Extraction factors for a power-law mobility

When the mobility of a thin-film transistor grows as a power γ of the gate overdrive, the two usual extraction formulas return the mobility multiplied by known factors. These are 1 + γ for the linear transconductance and 1 + γ/2 for the squared slope of the square root of the saturation current. The exponent and the threshold voltage follow from one straight line, obtained by dividing the gate-voltage integral of the linear-regime current by the current itself.

1. Premises and conventions

The source is grounded. VG, VD and VT are the gate, drain and threshold voltages. For an n-channel device they are the terminal values. For a p-channel device they are the terminal values with reversed sign, so that one set of equations serves both. The current I is counted positive when the carriers drift from source to drain. The channel has width W, length L and gate capacitance per area C. The coordinate x runs from 0 at the source to L at the drain, and φ(x) is the channel potential in the same sign convention, with φ(0) = 0. The gate overdrive is

v = VG − VT.

The derivation uses five premises.

(a) Gradual channel. The mobile charge per area at x has magnitude C (v − φ) where v − φ is positive, and is zero elsewhere.

(b) Local power law. The mobility at x is set by the local overdrive, μ(x) = K (v − φ)^γ, with constants K > 0 and γ > −1.

(c) Transport is by drift, in steady state and without leakage, so I has the same value at every x.

(d) The contacts drop no voltage, so φ(L) = VD as long as VD ≤ v. For VD > v the charged part of the channel ends at φ = v, and its length is still taken as L.

(e) K, γ, VT and C do not change during a gate sweep.

The symbol μ without an argument denotes the mobility at the source end, where φ = 0:

μ = K v^γ.   (1)

This is the quantity to be extracted. As VD → 0 the potential φ vanishes along the whole channel, and μ is then the mobility everywhere in it.

2. The drain current

The current is width times charge per area times drift speed, and the drift speed is μ(x) dφ/dx. With premises (a) and (b),

I = W C K (v − φ)^(γ+1) dφ/dx.

Since I does not depend on x, integration from x = 0 to x = L gives I L on the left. On the right the variable changes from x to φ:

I L = W C K ∫ (v − φ)^(γ+1) dφ, from φ = 0 to φ = VD.

An antiderivative of (v − φ)^(γ+1) is −(v − φ)^(γ+2)/(γ+2). Hence, for 0 ≤ VD ≤ v,

I = [W C K / (L (γ+2))] [v^(γ+2) − (v − VD)^(γ+2)].   (2)

For VD ≥ v, premise (d) puts the upper limit of the integral at φ = v, and the second term vanishes:

Isat = W C K v^(γ+2) / (L (γ+2)).   (3)

The two expressions join at VD = v. Their slopes join as well, because the derivative of (2) with respect to VD is (W C K/L)(v − VD)^(γ+1), which goes to zero at VD = v for γ > −1. For v ≤ 0 there is no charge and I = 0.

3. Linear transconductance

The linear extraction formula is defined by

μlin = [L / (W C VD)] ∂I/∂VG.   (4)

At fixed VD a change of VG is an equal change of v. Differentiating (2) cancels the factor γ + 2 and gives

∂I/∂VG = (W C K/L) [v^(γ+1) − (v − VD)^(γ+1)],

so that

μlin = K [v^(γ+1) − (v − VD)^(γ+1)] / VD.   (5)

As VD → 0 this difference quotient becomes the derivative of v^(γ+1) with respect to v:

μlin → (1 + γ) K v^γ = (1 + γ) μ.   (6)

The term 1 comes from the added charge and the term γ from the increase of the mobility of the charge already present. This is seen by writing the linear current as the product of charge and mobility. Dividing (2) by VD and letting VD → 0 gives

I / VD → (W C K/L) v^(γ+1) = (W C/L) v μ.   (7)

The derivative of v μ is μ + v dμ/dv, and v dμ/dv = γ μ by (1).

4. Slope of the square root in saturation

The saturation extraction formula is defined by

μsat = (2L / (W C)) (∂√Isat/∂VG)².   (8)

From (3),

√Isat = [W C K / (L (γ+2))]^(1/2) v^((γ+2)/2).

Its derivative is

∂√Isat/∂VG = [W C K / (L (γ+2))]^(1/2) [(γ+2)/2] v^(γ/2).

Squaring gives

(∂√Isat/∂VG)² = [W C K / (L (γ+2))] [(γ+2)²/4] v^γ = W C K (γ+2) v^γ / (4L).

Multiplication by 2L/(W C) leaves

μsat = [(γ+2)/2] K v^γ = (1 + γ/2) μ.   (9)

The first power of 1 + γ/2 results from two opposing effects. Equation (3) can be written as Isat = (W C/(2L)) μeff v² with μeff = μ/(1 + γ/2). For γ > 0 this is smaller than μ, because the local overdrive, and with it the local mobility, falls towards the drain. The squared slope of v^((γ+2)/2) contributes the factor (1 + γ/2)², and the product is 1 + γ/2.

The result therefore depends on premise (b). If the mobility had the value K v^γ along the whole channel, whatever the local potential, the saturation current would be (W C K/(2L)) v^(γ+2). Definition (8) would then give (1 + γ/2)² μ. The factor in (9) belongs to the local power law.

At equal overdrive, the ratio r = μlin/μsat of (6) and (9) is

r = 2(1 + γ)/(2 + γ).

Multiplying out gives 2r + rγ = 2 + 2γ, and therefore

γ = 2(r − 1)/(2 − r).   (10)

This gives the exponent from a linear and a saturated sweep read at the same gate voltage. The next section obtains both γ and VT from the linear sweep.

5. The integral ratio

Define, for a gate sweep at fixed small VD,

H(VG) = [∫ I(V′) dV′] / I(VG),   (11)

where V′ runs from any voltage at or below VT up to VG. The part below VT adds nothing, since I = 0 there, so VT need not be known beforehand. By (7) the current is a constant times v^(γ+1). The constant cancels in the ratio, and

H = [v^(γ+2)/(γ+2)] / v^(γ+1) = v/(γ+2),

or

H = (VG − VT)/(γ+2).   (12)

A plot of H against VG is a straight line with slope s = 1/(γ+2) that crosses zero at VG = VT. Thus

γ = 1/s − 2,   VT = VG − H/s.   (13)

W, L, C, K and VD have cancelled, so neither the geometry nor the capacitance enters γ or VT.

The converse also holds. Let J(VG) be the integral in (11), so that I = dJ/dVG. Suppose that H = s (VG − Vz) with s > 0 on some interval above Vz. Then

(dJ/dVG)/J = 1/[s (VG − Vz)].

Integration gives ln J = (1/s) ln(VG − Vz) + constant. Hence J is proportional to (VG − Vz)^(1/s), and I is proportional to (VG − Vz)^(1/s − 1). Comparison with the exponent γ + 1 in (7) gives γ = 1/s − 2 again. A straight line in H on an interval therefore implies a power law in the linear-regime current on that interval.

6. Shift of the line at finite drain voltage

A sweep has a finite VD, and its integral passes through the interval 0 < v < VD, where the transistor is saturated. Both effects follow from (2) and (3). Let B = W C K/(L (γ+2)). For v ≥ VD the integral of the current is

J = B ∫ u^(γ+2) du (from 0 to v) − B ∫ (u − VD)^(γ+2) du (from VD to v)
  = B [v^(γ+3) − (v − VD)^(γ+3)]/(γ+3).

Division by (2) gives

H = [v^(γ+3) − (v − VD)^(γ+3)] / {(γ+3) [v^(γ+2) − (v − VD)^(γ+2)]}.   (14)

Both brackets are symmetric about the midpoint overdrive m = v − VD/2. For a power p the binomial series gives

(m + VD/2)^p − (m − VD/2)^p = p VD m^(p−1) [1 + (p−1)(p−2) VD²/(24 m²) + …],

since the even powers of VD cancel. The omitted terms in the bracket start at order (VD/m)⁴. Setting p = γ + 3 in the numerator and p = γ + 2 in the denominator gives the second-order coefficients (γ+2)(γ+1)/24 and (γ+1)γ/24. Their difference is (γ+1)/12, and

H = [m/(γ+2)] [1 + (γ+1) VD²/(12 m²) + …].   (15)

To first order in VD the slope is unchanged, and the zero of the line moves from VT to

Vz = VT + VD/2.   (16)

The transconductance is treated in the same way. Equation (5) with p = γ + 1 becomes

μlin = (1 + γ) K m^γ [1 + γ(γ−1) VD²/(24 m²) + …].   (17)

To first order in VD, μlin/(1 + γ) is thus the mobility at the midpoint overdrive m = VG − Vz, which is read directly from the zero of the line.

7. Order of extraction

Let H1 and H2 be the ratios at two gate voltages V1 and V2 of the linear sweep. The extraction then takes four steps:

s = (H2 − H1)/(V2 − V1),
γ = 1/s − 2,
Vz = V1 − H1/s,
VT = Vz − VD/2.

The mobility follows as μlin/(1 + γ) at overdrive VG − Vz, or as μsat/(1 + γ/2) at overdrive VG − VT. Two points fix the line, and a third gate voltage tests whether it is straight.

8. Numerical illustration: a model pentacene transistor between 200 and 300 K

The device is a model p-channel transistor with a pentacene channel. Its parameters are assumed, and the results are those of the model. In the reversed-sign convention, the assumed threshold is VT = 10 V at all temperatures. The mobility law is written as μ = μr (v/Vr)^γ, so that K = μr/Vr^γ, with assumed values μr = 1 cm²/(V s) and Vr = 100 V. The exponent is assumed to follow γ = 2(T0/T − 1) with T0 = 400 K. By (12) the slope of the line is then s = T/(2T0), proportional to the temperature.

The linear sweep is taken at VD = 1 V, and H is evaluated from (14) at V1 = 30 V and V2 = 60 V. The steps of section 7 then give the following values.

T = 200 K: H1 = 4.878 V, H2 = 12.38 V, s = 0.2499.
Recovered γ = 2.001 (assumed 2.000); recovered VT = 9.98 V.

T = 250 K: H1 = 6.097 V, H2 = 15.47 V, s = 0.3124.
Recovered γ = 1.201 (assumed 1.200); recovered VT = 9.99 V.

T = 300 K: H1 = 7.315 V, H2 = 18.56 V, s = 0.3749.
Recovered γ = 0.6671 (assumed 0.6667); recovered VT = 9.99 V.

The differences between recovered and assumed values come from the terms of second and higher order in VD in (15), since the readings contain no noise.

The mobility readings at VG = V2 follow from (5) for the linear sweep and from (9) for a saturated sweep. Each is divided by its factor, using the recovered γ. All mobilities are in cm²/(V s).

T = 200 K: μlin = 0.735, corrected 0.245; μsat = 0.500, corrected 0.250.

T = 250 K: μlin = 0.946, corrected 0.430; μsat = 0.696, corrected 0.435.

T = 300 K: μlin = 1.04, corrected 0.626; μsat = 0.840, corrected 0.630.

The two corrected values at one temperature refer to overdrives that differ by VD/2: m = 49.5 V for the linear reading and v = 50.0 V for the saturated one.

The factors also change the apparent temperature dependence. Between 200 and 300 K the assumed mobility at overdrive m rises by a factor of 2.55, whereas the uncorrected μlin rises by a factor of 1.42. The uncorrected reading understates the rise because γ falls with temperature in this model, and the factor 1 + γ falls with it. Dividing each reading by its own 1 + γ gives a rise of 2.55.

How far does the temperature dependence of the uncorrected readings depart from that of the mobility itself? The plot shows μlin and μsat at VG = 60 V and the assumed mobility at overdrive m = 49.5 V, with VD = 1 V for the linear sweep, the other parameters as above, and the model continued up to T0 = 400 K. The assumed mobility rises throughout, whereas μlin passes through a maximum and then falls; the three curves meet at T0, where γ = 0 and both factors equal 1.

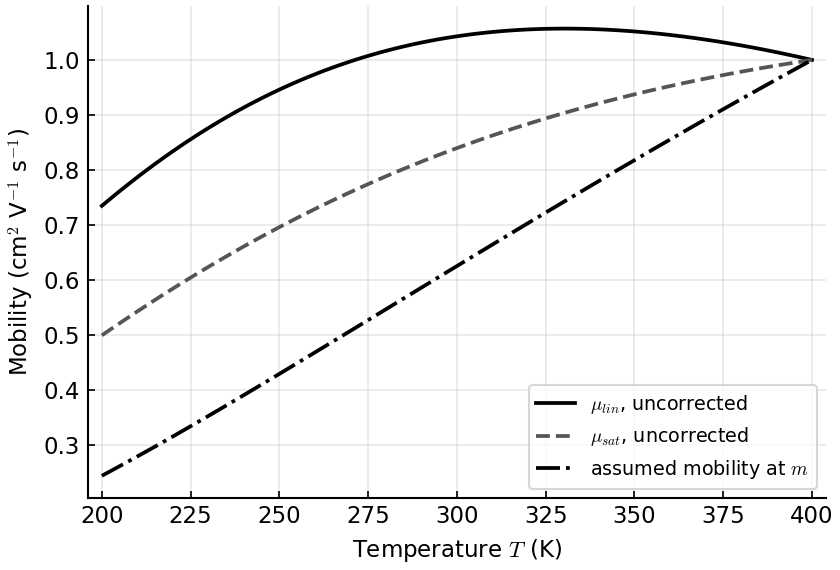

